Dear colleague,

In the bistable model used below, a plasma front moves along the device at a velocity fixed by three things: how fast carriers diffuse sideways, how fast the local state switches, and where the switching threshold lies between the off-state and the on-state. I derive that speed, show that the model admits no other speed for a monotone front, and then put in numbers for your geometry.

\textbf{Premises and conventions.} Let $y$ run along the width of the rectifier, perpendicular to the current. Let $u(y,t)$ be the excess-carrier density, averaged over the cross-section at $y$ and divided by a fixed reference density, so that $u$ is a pure number. I assume the following.

\begin{enumerate}
\item Carriers spread along $y$ by diffusion with a constant coefficient $D>0$.
\item The net local production of carriers, $g(u)$, depends on $y$ and $t$ through $u$ alone. The electrical drive is therefore the same at every $y$ and constant in time.
\item This production is a cubic with three zeros $u_1<u_2<u_3$ and a rate constant $k>0$, which has the dimension of an inverse time.
\item The line is infinite, so the ends of the device play no part.
\end{enumerate}

Carrier balance then reads
\begin{equation}
\frac{\partial u}{\partial t}=D\,\frac{\partial^2 u}{\partial y^2}+g(u),\qquad
g(u)=-k(u-u_1)(u-u_2)(u-u_3).
\label{eq:model}
\end{equation}

\textbf{Why the device is bistable.} A uniform state $u=u_i$ is stationary because $g(u_i)=0$. A small uniform deviation from it grows or decays as $e^{g'(u_i)t}$. Differentiating the cubic gives
\begin{align}
g'(u_1)&=-k(u_2-u_1)(u_3-u_1)<0,\nonumber\\
g'(u_2)&=+k(u_2-u_1)(u_3-u_2)>0,\label{eq:slopes}\\
g'(u_3)&=-k(u_3-u_1)(u_3-u_2)<0.\nonumber
\end{align}
Deviations from $u_1$ and $u_3$ decay, and those from $u_2$ grow. So $u_1$ is the blocking state, $u_3$ is the conducting state, and $u_2$ is the threshold that separates them. Between the zeros, $g<0$ for $u_1<u<u_2$ and $g>0$ for $u_2<u<u_3$. Both signs will be needed below.

\textbf{The front as an ordinary differential equation.} Put the plasma on the left and the blocking region on the right, and look for a profile that moves without changing shape:
\begin{equation}
u(y,t)=U(z),\qquad z=y-ct,\qquad U(-\infty)=u_3,\qquad U(+\infty)=u_1 .
\end{equation}
With this orientation, $c>0$ means that the plasma advances and $c<0$ means that it retreats. By a front I mean a profile with $U'(z)<0$ everywhere and $U'\to0$ at both ends. Since $\partial u/\partial t=-cU'$ and $\partial^2u/\partial y^2=U''$, equation \eqref{eq:model} becomes
\begin{equation}
D\,U''+c\,U'+g(U)=0 .
\label{eq:ode}
\end{equation}

Because $U$ falls strictly, each value of $u$ between $u_1$ and $u_3$ occurs at one position. The steepness can therefore be written as a function of $u$ itself:
\begin{equation}
p(u)=-U'(z)\quad\text{at the point where }U(z)=u .
\end{equation}
The chain rule gives $U''=-p'(U)\,U'=p\,p'$, where the prime on $p$ denotes $d/du$. Equation \eqref{eq:ode} turns into a first-order problem,
\begin{equation}
D\,p\,p'-c\,p+g(u)=0,\qquad p>0\ \text{for}\ u_1<u<u_3,\qquad p(u_1)=p(u_3)=0 .
\label{eq:phase}
\end{equation}
There are two boundary conditions for a first-order equation. The additional condition is what selects $c$.

\textbf{Solving for the steepness.} The boundary conditions suggest trying the quadratic
\begin{equation}
p(u)=a(u-u_1)(u_3-u),\qquad a>0,
\label{eq:trial}
\end{equation}
which is positive between the two stable states and vanishes at both. For this choice
\begin{equation}
p'=a(u_1+u_3-2u),\qquad \frac{g}{p}=\frac{k}{a}(u-u_2).
\end{equation}
Dividing \eqref{eq:phase} by $p$ and inserting these expressions leaves
\begin{equation}
Da(u_1+u_3-2u)-c+\frac{k}{a}(u-u_2)=0 .
\end{equation}
This must hold for every $u$ in the interval, so the coefficient of $u$ and the constant term must vanish separately. The coefficient of $u$ gives
\begin{equation}
-2Da+\frac{k}{a}=0\quad\Longrightarrow\quad a=\sqrt{\frac{k}{2D}} .
\end{equation}
The constant term gives $c=Da(u_1+u_3)-ku_2/a$. Since $k/a=2Da$ and $Da=\sqrt{kD/2}$, the speed is
\begin{equation}
\boxed{\,c=\sqrt{\frac{kD}{2}}\;\bigl(u_1+u_3-2u_2\bigr)\,}
\label{eq:speed}
\end{equation}

\textbf{The shape of the front.} The profile follows from $U'=-a(U-u_1)(u_3-U)$. Separating variables by partial fractions gives
\begin{equation}
\frac{d}{dz}\ln\frac{U-u_1}{u_3-U}=-a(u_3-u_1).
\end{equation}
Choose the origin of $z$ where $U$ is halfway between $u_1$ and $u_3$. Integration then yields
\begin{equation}
U(z)=u_1+\frac{u_3-u_1}{1+e^{z/\ell}},\qquad
\ell=\frac{1}{a(u_3-u_1)}=\frac{1}{u_3-u_1}\sqrt{\frac{2D}{k}} .
\label{eq:profile}
\end{equation}
This function falls strictly from $u_3$ to $u_1$, and its slope vanishes at both ends, so it is a front in the sense defined above. The fraction $(U-u_1)/(u_3-u_1)$ equals nine tenths at $z=-\ell\ln 9$ and one tenth at $z=+\ell\ln 9$. The distance between these two points is
\begin{equation}
w=2\ell\ln 9 .
\end{equation}

\textbf{Why no other speed is possible.} You may object that I guessed \eqref{eq:trial}, and that another guess might give another speed. It cannot. Suppose that \eqref{eq:phase} had two solutions, $p_A$ with speed $c_A$ and $p_B$ with speed $c_B$, where $c_A>c_B$. Divide each equation by its own $p$ and subtract. With $q=p_A-p_B$ the result is
\begin{equation}
D\,q'-h\,q=c_A-c_B,\qquad h(u)=\frac{g(u)}{p_A(u)\,p_B(u)} .
\end{equation}
Now multiply by the integrating factor
\begin{equation}
E(u)=\exp\!\left(-\frac1D\int_{u_2}^{u}h(s)\,ds\right)>0,
\end{equation}
which gives
\begin{equation}
(E\,q)'=\frac{c_A-c_B}{D}\,E>0 .
\label{eq:increase}
\end{equation}
So $Eq$ rises strictly from $u_1$ to $u_3$. The function $h$ has the sign of $g$: it is negative below $u_2$ and positive above it. On either side of $u_2$ the integral in the exponent is therefore positive or zero, and $0<E\le1$ throughout. Since $q\to0$ at $u_1$ and at $u_3$, the product $Eq$ tends to zero at both ends. A strictly rising function cannot do that, so $c_A>c_B$ is impossible. Exchanging the labels excludes $c_A<c_B$ as well.

If the speeds are equal, \eqref{eq:increase} says that $Eq$ is constant. Its end values make that constant zero, so $p_A=p_B$. The model thus has one front speed, \eqref{eq:speed}, and one front shape, \eqref{eq:profile}, up to a shift along $y$.

\textbf{How a triggered region reaches this front.} Within the model, the answer is the convergence theorem of Fife and McLeod. Let the initial density be continuous and lie between $u_1$ and $u_3$. Let it stay above $u_2$ by a fixed margin far to the left, and below $u_2$ by a fixed margin far to the right. Then the solution of \eqref{eq:model} approaches a shifted copy of the front, uniformly in $y$, as $t\to\infty$. The details of the trigger affect the final shift and leave the final speed unchanged.

\textbf{What sets the direction.} Integrate \eqref{eq:phase} over $u$ from $u_1$ to $u_3$. The first term is the derivative of $Dp^2/2$ and contributes nothing, because $p$ vanishes at both limits. Hence
\begin{equation}
c\int_{u_1}^{u_3}p\,du=\int_{u_1}^{u_3}g\,du=\frac{k}{12}(u_3-u_1)^3(u_1+u_3-2u_2).
\label{eq:area}
\end{equation}
The integral on the left is positive, so the sign of $c$ is the sign of the net area under $g$. With \eqref{eq:trial} that integral equals $a(u_3-u_1)^3/6$. Dividing gives $c=k(u_1+u_3-2u_2)/(2a)$, which is \eqref{eq:speed} again.

The plasma advances when $u_2<(u_1+u_3)/2$, stands still when $u_2$ is exactly midway, and retreats when $u_2$ lies above the midpoint. At fixed $k$, $D$, $u_1$ and $u_3$, raising the threshold lowers $c$ linearly through zero.

\textbf{A form with fewer unknowns.} Define the relative threshold $\theta$ and the decay time $\tau$ of a small uniform disturbance of the blocking state. By \eqref{eq:slopes},
\begin{equation}
\theta=\frac{u_2-u_1}{u_3-u_1},\qquad
\frac1\tau=-g'(u_1)=k\,\theta\,(u_3-u_1)^2 .
\end{equation}
Substituting $u_1+u_3-2u_2=(u_3-u_1)(1-2\theta)$ and eliminating $k$ from \eqref{eq:speed} gives
\begin{equation}
c=(1-2\theta)\sqrt{\frac{D}{2\theta\tau}} .
\end{equation}
The reference density has dropped out. A diffusion coefficient, a decay time and a relative threshold determine the speed.

\textbf{Numbers for your rectifier.} Take a model rectifier of width 100 $\mu$m and a pulse lasting 100 ns. I assume $D=$ 20 cm$^2$/s, $k=$ 0.5 ns$^{-1}$, $u_1=$ 0.01, $u_2=$ 0.2 and $u_3=$ 1. These are parameters of the model, and the results below belong to it. They correspond to $\theta=$ 0.192 and $\tau=$ 10.6 ns.

The threshold lies below the midpoint value 0.505, so the plasma advances. Equation \eqref{eq:speed} gives
\begin{equation}
c=\text{0.431}\ \mu\text{m/ns}.
\end{equation}
The front has $\ell=$ 2.86 $\mu$m and $w=$ 12.6 $\mu$m, so $w$ is less than a fifth of the device width. On the infinite line of the model, the front moves a distance equal to the device width in $L/c=$ 232 ns, where $L$ is that width. If a formed front starts at one end when the pulse begins, it has moved 43.1 $\mu$m when the pulse ends. That is less than half the width: in this model the pulse is over before the plasma has reached the middle of the rectifier.

How far does the plasma get while the pulse lasts? The figure shows the front \eqref{eq:profile} on the infinite line at the start, halfway point and end of the 100 ns pulse, with its midpoint starting at $y=0$ and with $D=$ 20 cm$^2$/s, $k=$ 0.5 ns$^{-1}$, $u_1=$ 0.01, $u_2=$ 0.2 and $u_3=$ 1 held fixed. The profile shifts without changing shape, and at the end of the pulse its midpoint is still short of the middle of the rectifier, with only the low leading edge reaching past it.

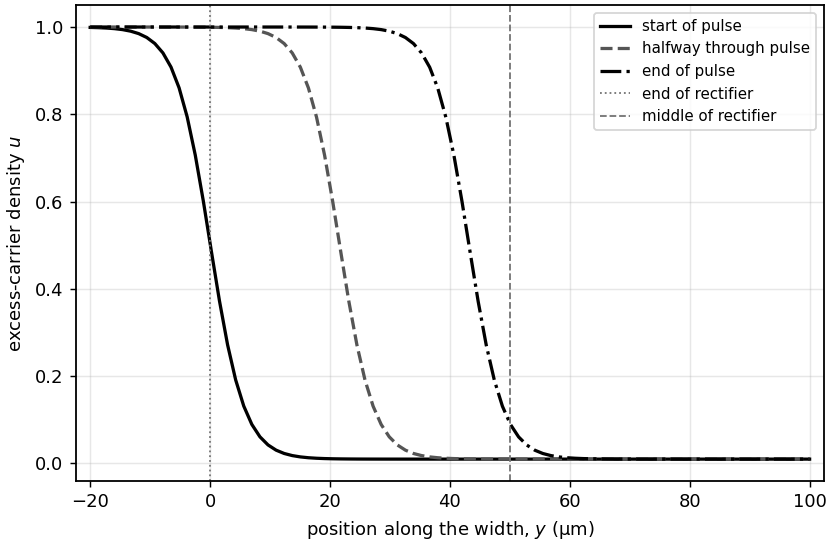

